# Transverse energy conserved by a kicked ion: from one atom to 5 keV B along a Si ⟨110⟩ row

**Conventions.** The row lies along $z$, with atoms at rest and equally spaced by $d$. The ion has mass $M$, longitudinal speed $v$ and energy $E=Mv^2/2$, both held constant. Its transverse position is $\mathbf r=(x,y)$. Its transverse angle vector is $\boldsymbol\psi=\mathbf p_\perp/(Mv)$, taken as small, so that $\mathbf r$ grows by $\boldsymbol\psi$ per unit length of $z$. $U(\mathbf r)$ is the row potential energy averaged along $z$, and $\mathsf H$ is its Hessian, $\mathsf H_{ij}=\partial_i\partial_jU$. A midpoint is a plane halfway between neighbouring atoms. Orders in $d$ are counted with the function $U$ and the energy $E$ held fixed. $U$ is smooth in the region the ion visits.

The target is the quantity

$$J=E\psi^2+U+\frac{d^2}{24E}|\nabla U|^2-\frac{d^2}{24}\,\boldsymbol\psi\cdot\mathsf H\boldsymbol\psi ,$$

evaluated at midpoints.

## Problem 1. The kick from one atom

Each atom acts through a potential energy $V(R)$, where $R$ is the distance to the ion. During one passage the transverse position is frozen. Find the change of $\boldsymbol\psi$.

**Solution.** The average of the summed atomic potentials over one spacing is

$$U(\mathbf r)=\frac1d\int_{-\infty}^{\infty}V\!\left(\sqrt{r^2+z^2}\right)dz .$$

With $dt=dz/v$, the transverse impulse is

$$\Delta\mathbf p_\perp=-\frac1v\nabla\int_{-\infty}^{\infty}V\,dz=-\frac dv\nabla U .$$

Division by $Mv$ and $Mv^2=2E$ give

$$\Delta\boldsymbol\psi=-\frac{d}{2E}\nabla U .$$

In the impulsive model this whole change occurs at the plane of the atom, and the ion moves in a straight line between planes.

## Problem 2. The midpoint map in centred form

Write the map from one midpoint $(\mathbf r,\boldsymbol\psi)$ to the next $(\mathbf r',\boldsymbol\psi')$ in terms of the position $\mathbf q$ at the atom plane and the mean angle $\boldsymbol\varphi=(\boldsymbol\psi+\boldsymbol\psi')/2$. What happens when $d$ is replaced by $-d$?

**Solution.** The map is a half drift, a kick and a half drift:

$$\mathbf q=\mathbf r+\tfrac d2\boldsymbol\psi,\qquad
\boldsymbol\psi'=\boldsymbol\psi+\boldsymbol\delta,\qquad
\mathbf r'=\mathbf q+\tfrac d2\boldsymbol\psi',$$

with $\boldsymbol\delta=-(d/2E)\,\mathbf g$ and $\mathbf g=\nabla U(\mathbf q)$. Since $\boldsymbol\psi=\boldsymbol\varphi-\boldsymbol\delta/2$ and $\boldsymbol\psi'=\boldsymbol\varphi+\boldsymbol\delta/2$,

$$\mathbf r=\mathbf q+\mathbf c-\tfrac d2\boldsymbol\varphi,\qquad
\mathbf r'=\mathbf q+\mathbf c+\tfrac d2\boldsymbol\varphi,\qquad
\mathbf c=\tfrac d4\boldsymbol\delta=-\frac{d^2}{8E}\mathbf g .$$

Hold $\mathbf q$ and $\boldsymbol\varphi$ fixed and replace $d$ by $-d$. Then $\boldsymbol\delta$ changes sign and $\mathbf c$ does not, so the two midpoint states are exchanged.

Consequence: let $F(\mathbf r,\boldsymbol\psi)$ be a smooth function that contains $d$ in even powers, if at all. Its change over one step, $\Delta F=F'-F$, is odd in $d$. Its mean over the two midpoints is even in $d$.

## Problem 3. The defect of the continuum transverse energy

Let $E_\perp=E\psi^2+U$. Find $\Delta E_\perp$ through order $d^3$.

**Solution.** The kinetic part is

$$E(\psi'^2-\psi^2)=2E\,\boldsymbol\varphi\cdot\boldsymbol\delta=-d\,\boldsymbol\varphi\cdot\mathbf g .$$

For the potential part, let $D=\boldsymbol\varphi\cdot\nabla$ and expand about $\mathbf q+\mathbf c$:

$$U(\mathbf r')-U(\mathbf r)=d\,\boldsymbol\varphi\cdot\nabla U(\mathbf q+\mathbf c)+\frac{d^3}{24}D^3U+O(d^5).$$

Since $\mathbf c$ is of order $d^2$,

$$\nabla U(\mathbf q+\mathbf c)=\mathbf g+\mathsf H\mathbf c+O(d^4)=\mathbf g-\frac{d^2}{8E}\mathsf H\mathbf g+O(d^4).$$

The terms of order $d$ cancel in the sum. What remains is

$$\Delta E_\perp=d^3\left[\frac1{24}D^3U-\frac1{8E}\,\boldsymbol\varphi\cdot\mathsf H\mathbf g\right]+O(d^5),$$

with all derivatives taken at $\mathbf q$.

## Problem 4. The correction that cancels the defect

Add to $E_\perp$ the trial function

$$d^2G,\qquad G=\frac{\alpha}{E}|\nabla U|^2+\beta\,\boldsymbol\psi\cdot\mathsf H\boldsymbol\psi ,$$

with pure numbers $\alpha$ and $\beta$. Choose them so that the change per step is of order $d^5$.

**Solution.** To leading order in one step, the position changes by $d\boldsymbol\varphi$ and the angle by $\boldsymbol\delta$. Hence

$$\Delta|\nabla U|^2=2d\,\boldsymbol\varphi\cdot\mathsf H\mathbf g+O(d^3).$$

The second function changes through both position and angle:

$$\Delta(\boldsymbol\psi\cdot\mathsf H\boldsymbol\psi)=d\,D^3U+2\boldsymbol\varphi\cdot\mathsf H\boldsymbol\delta+O(d^3)
=d\,D^3U-\frac dE\,\boldsymbol\varphi\cdot\mathsf H\mathbf g+O(d^3).$$

Together with Problem 3,

$$\Delta(E_\perp+d^2G)=d^3\left[\left(\frac1{24}+\beta\right)D^3U+\frac1E\left(2\alpha-\beta-\frac18\right)\boldsymbol\varphi\cdot\mathsf H\mathbf g\right]+O(d^5).$$

Both brackets vanish for

$$\beta=-\frac1{24},\qquad \alpha=\frac12\left(\frac18-\frac1{24}\right)=\frac1{24}.$$

This gives $J=E_\perp+d^2G$ in the form stated at the start. The change is odd in $d$ by Problem 2, so no term of order $d^4$ appears, and $\Delta J=O(d^5)$.

## Problem 5. Many atoms

An ion travels a fixed length $L$ along the row. Its midpoint states stay in a bounded region where $|\Delta J|\le Kd^5$, with $K$ independent of $d$. Bound the total change of $J$ and find that of $E_\perp$.

**Solution.** There are $L/d$ steps, so

$$|J_{\rm end}-J_{\rm start}|\le\frac Ld\,Kd^5=KLd^4 .$$

This is the meaning of conservation through order $d^2$. Because $E_\perp=J-d^2G$,

$$E_{\perp,\rm end}-E_{\perp,\rm start}=-d^2\left(G_{\rm end}-G_{\rm start}\right)+O(d^4).$$

The part of order $d^2$ depends on the two end states and not on the number of atoms between them. If $G$ returns to its first value, $E_\perp$ returns to its own within order $d^4$.

## Problem 6. The same quantity read at an atom plane

Express $J$ through $\mathbf q$ and the mean angle $\boldsymbol\varphi$, through order $d^2$.

**Solution.** Average $J$ over the midpoints before and after the atom. The parts of the average are

$$\overline{E\psi^2}=E\varphi^2+\frac E4\delta^2=E\varphi^2+\frac{d^2}{16E}g^2,$$

$$\overline U=U(\mathbf q)+\mathbf c\cdot\mathbf g+\frac{d^2}8D^2U+O(d^4)
=U(\mathbf q)-\frac{d^2}{8E}g^2+\frac{d^2}8\boldsymbol\varphi\cdot\mathsf H\boldsymbol\varphi+O(d^4).$$

The correction $d^2G$ can be taken at $(\mathbf q,\boldsymbol\varphi)$, since its average differs from that value at order $d^4$. The coefficients add to

$$\frac1{16}-\frac18+\frac1{24}=-\frac1{48},\qquad \frac18-\frac1{24}=\frac1{12}.$$

Therefore

$$J=E\varphi^2+U(\mathbf q)-\frac{d^2}{48E}|\nabla U|^2+\frac{d^2}{12}\,\boldsymbol\varphi\cdot\mathsf H\boldsymbol\varphi+O(d^4).$$

The two midpoint values differ from their average by half of $\Delta J$, which is of order $d^5$. Both correction terms have the opposite sign to those of the midpoint form. The plane at which position and angle are read must therefore be stated with the formula.

## Problem 7. A check with a linear force

Take one transverse coordinate and $U=kx^2/2$ with $k>0$. Define $\kappa=kd^2/(2E)$ and let $\kappa<4$. Find a quadratic form conserved to all orders, and bound the change of $J$.

**Solution.** The midpoint map is the matrix

$$\begin{pmatrix}x'\\ \psi'\end{pmatrix}=
\begin{pmatrix}1-\kappa/2& d(1-\kappa/4)\\-kd/(2E)&1-\kappa/2\end{pmatrix}
\begin{pmatrix}x\\ \psi\end{pmatrix}.$$

It has unit determinant and equal diagonal entries. A matrix with rows $(a,B)$ and $(-C,a)$ and $a^2+BC=1$ conserves $Cx^2+B\psi^2$. Multiplication by $E/d$ gives

$$Q=E\psi^2\left(1-\frac\kappa4\right)+\frac k2x^2 .$$

For the same potential, the result of Problem 4 reads

$$J=E\psi^2\left(1-\frac\kappa{12}\right)+\frac k2x^2\left(1+\frac\kappa6\right)
=\left(1+\frac\kappa6\right)Q+\frac{\kappa^2}{24}E\psi^2 .$$

Since $Q$ is constant, the change of $J$ after $n$ steps is

$$J_n-J_0=\frac{\kappa^2}{24}E(\psi_n^2-\psi_0^2).$$

Both terms of $Q$ are non-negative, so $E\psi^2\le Q/(1-\kappa/4)$, and

$$|J_n-J_0|\le\frac{\kappa^2Q}{24(1-\kappa/4)}$$

for every $n$. As $\kappa$ is proportional to $d^2$, this is of order $d^4$, in agreement with Problem 5. By contrast, $E_\perp=Q+(\kappa/4)E\psi^2$ varies at order $d^2$.

Towards small $\kappa$, the bound on the change of $J$ falls more steeply than that on the change of $E_\perp$. Both are plotted against $\kappa$ for the linear force, in units of the conserved $Q$, and both use the same limit on $E\psi^2$. Their ratio is $\kappa/6$, so the advantage of $J$ grows as the atoms move closer together at fixed $k$ and $E$.

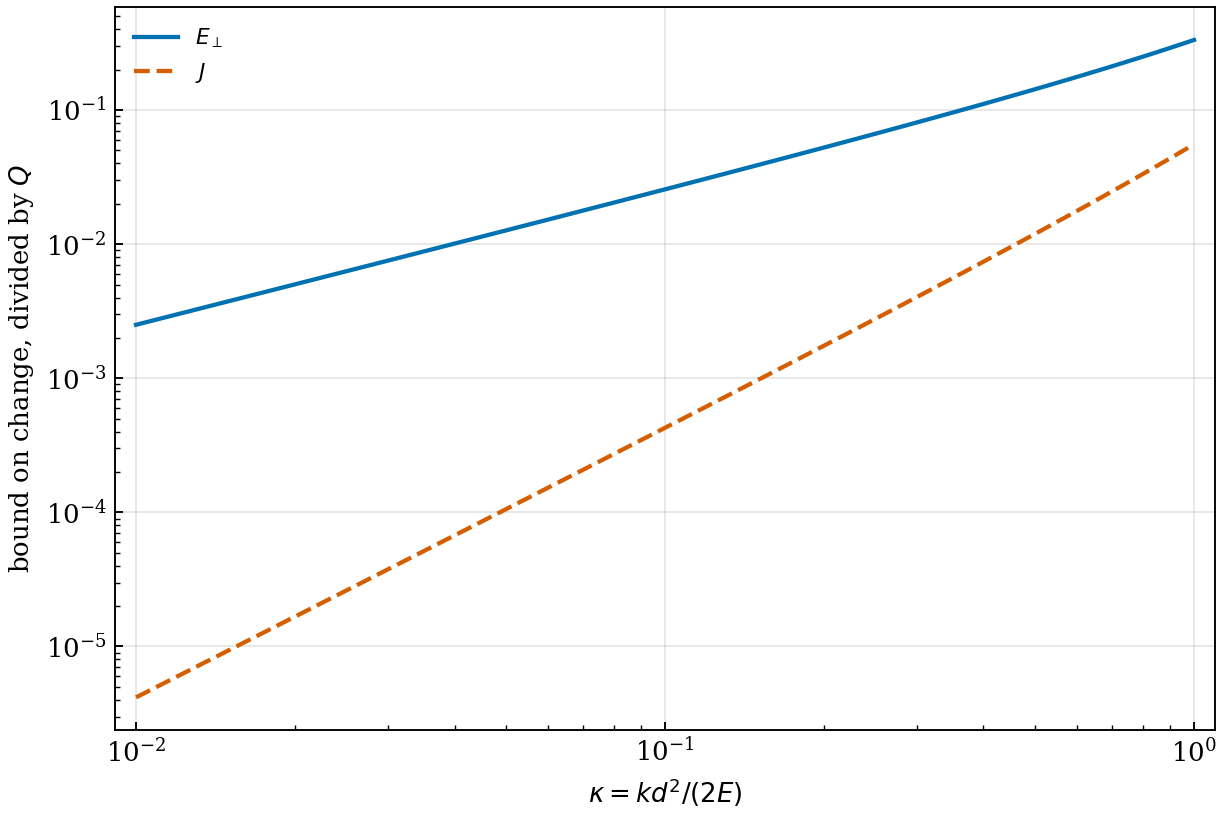

## Problem 8. A screened row

Take the model interaction

$$V(R)=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0}\left(\frac1R-\frac1{\sqrt{R^2+b^2}}\right),$$

with atomic numbers $Z_1$ and $Z_2$, elementary charge $e$ and screening length $b$. Find $U$, the kick and the two correction terms. Find a second conserved quantity.

**Solution.** Integrating from $-\ell$ to $\ell$ gives $2\,\mathrm{arsinh}(\ell/r)-2\,\mathrm{arsinh}(\ell/\sqrt{r^2+b^2})$, which tends to $\ln(1+b^2/r^2)$ as $\ell\to\infty$. By Problem 1,

$$U=U_0\ln\left(1+\frac{b^2}{s}\right),\qquad U_0=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0d},\qquad s=r^2 .$$

With derivatives with respect to $s$ marked by primes,

$$U'=-\frac{U_0b^2}{s(s+b^2)},\qquad U''=\frac{U_0b^2(2s+b^2)}{s^2(s+b^2)^2}.$$

From $\nabla U=2U'\mathbf r$ the kick is

$$\Delta\boldsymbol\psi=\frac{dU_0b^2}{E}\,\frac{\mathbf q}{q^2(q^2+b^2)} .$$

From $\boldsymbol\psi\cdot\mathsf H\boldsymbol\psi=2U'\psi^2+4U''(\mathbf r\cdot\boldsymbol\psi)^2$ the corrections are

$$J_g=\frac{d^2}{24E}|\nabla U|^2=\frac{d^2U_0^2b^4}{6E\,s(s+b^2)^2},$$

$$J_h=-\frac{d^2}{24}\boldsymbol\psi\cdot\mathsf H\boldsymbol\psi
=\frac{d^2U_0b^2}{12}\left[\frac{\psi^2}{s(s+b^2)}-\frac{2(2s+b^2)(\mathbf r\cdot\boldsymbol\psi)^2}{s^2(s+b^2)^2}\right].$$

For radial motion $(\mathbf r\cdot\boldsymbol\psi)^2=s\psi^2$, and the curvature of $U$ along $r$ is

$$\frac{d^2U}{dr^2}=\frac{2U_0b^2(3s+b^2)}{s(s+b^2)^2}.$$

(In this last fraction on the left, $d$ denotes differentiation.)

The quantity $\lambda=x\psi_y-y\psi_x$ is conserved as well. A drift moves $\mathbf r$ along $\boldsymbol\psi$, and a kick changes $\boldsymbol\psi$ along $\mathbf q$. Neither changes $\lambda$.

## Problem 9. Boron at 5 keV along a model Si ⟨110⟩ row

A boron ion ($Z_1=5$) of energy 5 keV moves along an isolated ⟨110⟩ row of silicon atoms ($Z_2=14$). The model uses an assumed cube edge $a=$ 0.54 nm and an assumed screening length $b=$ 0.025 nm. At midpoint 0 the ion is at $x=$ 0.16 nm, $y=$ 0.03 nm, with $\psi_x=$ −0.05 and $\psi_y=$ 0.005 in radians. Follow it past five atoms and compare $E_\perp$ with $J$.

**Solution.** In the diamond structure, neighbouring atoms of a ⟨110⟩ row are separated by the vector $(a/2)(1,1,0)$. Hence $d=a/\sqrt2=$ 0.3818 nm, and $U_0=$ 264.0 eV.

The first half drift brings the ion to $x=$ 0.1505 nm, $y=$ 0.03095 nm at the atom plane. The kick of Problem 8 changes the angles to $\psi_x=$ −0.04668 and $\psi_y=$ 0.005683. A second half drift completes the step. Five repetitions give the table, with energies in eV.

| Midpoint | $r$ (nm) | $E_\perp$ | $J_g$ | $J_h$ | $J$ |
|---|---|---|---|---|---|
| 0 | 0.1628 | 18.7787 | 0.0068 | -0.0186 | 18.7668 |
| 1 | 0.1451 | 18.7778 | 0.0134 | -0.0242 | 18.7670 |
| 2 | 0.1293 | 18.7690 | 0.0263 | -0.0282 | 18.7671 |
| 3 | 0.1160 | 18.7427 | 0.0497 | -0.0253 | 18.7670 |
| 4 | 0.1061 | 18.6938 | 0.0831 | -0.0111 | 18.7658 |
| 5 | 0.1008 | 18.6450 | 0.1120 | 0.0066 | 18.7636 |

From midpoint 0 to midpoint 5, $E_\perp$ changes by −0.134 eV and $J$ by −0.0033 eV. The change of $J$ is less than one twentieth of the change of $E_\perp$ in magnitude. The fall of $E_\perp$ is thus a reading effect of the discrete row: it is balanced, to that accuracy, by the rise of $J_g+J_h$.

The local counterpart of $\kappa$ in Problem 7 is $d^2/(2E)$ times the radial curvature of $U$. At midpoint 5 it equals 0.127, which is below $1/4$.

To turn these energies into an angle, suppose that $J$ keeps its value out to a distance where $U$ and its derivatives vanish. There $J=E\psi_\infty^2$, so

$$\psi_\infty=\sqrt{J/E}.$$

Midpoint 0 gives 3.5102° and midpoint 5 gives 3.5099°. With $E_\perp$ in place of $J$, the same two midpoints give 3.5113° and 3.4988°. For this model row, $J$ assigns the more consistent far angle to the two states of one trajectory.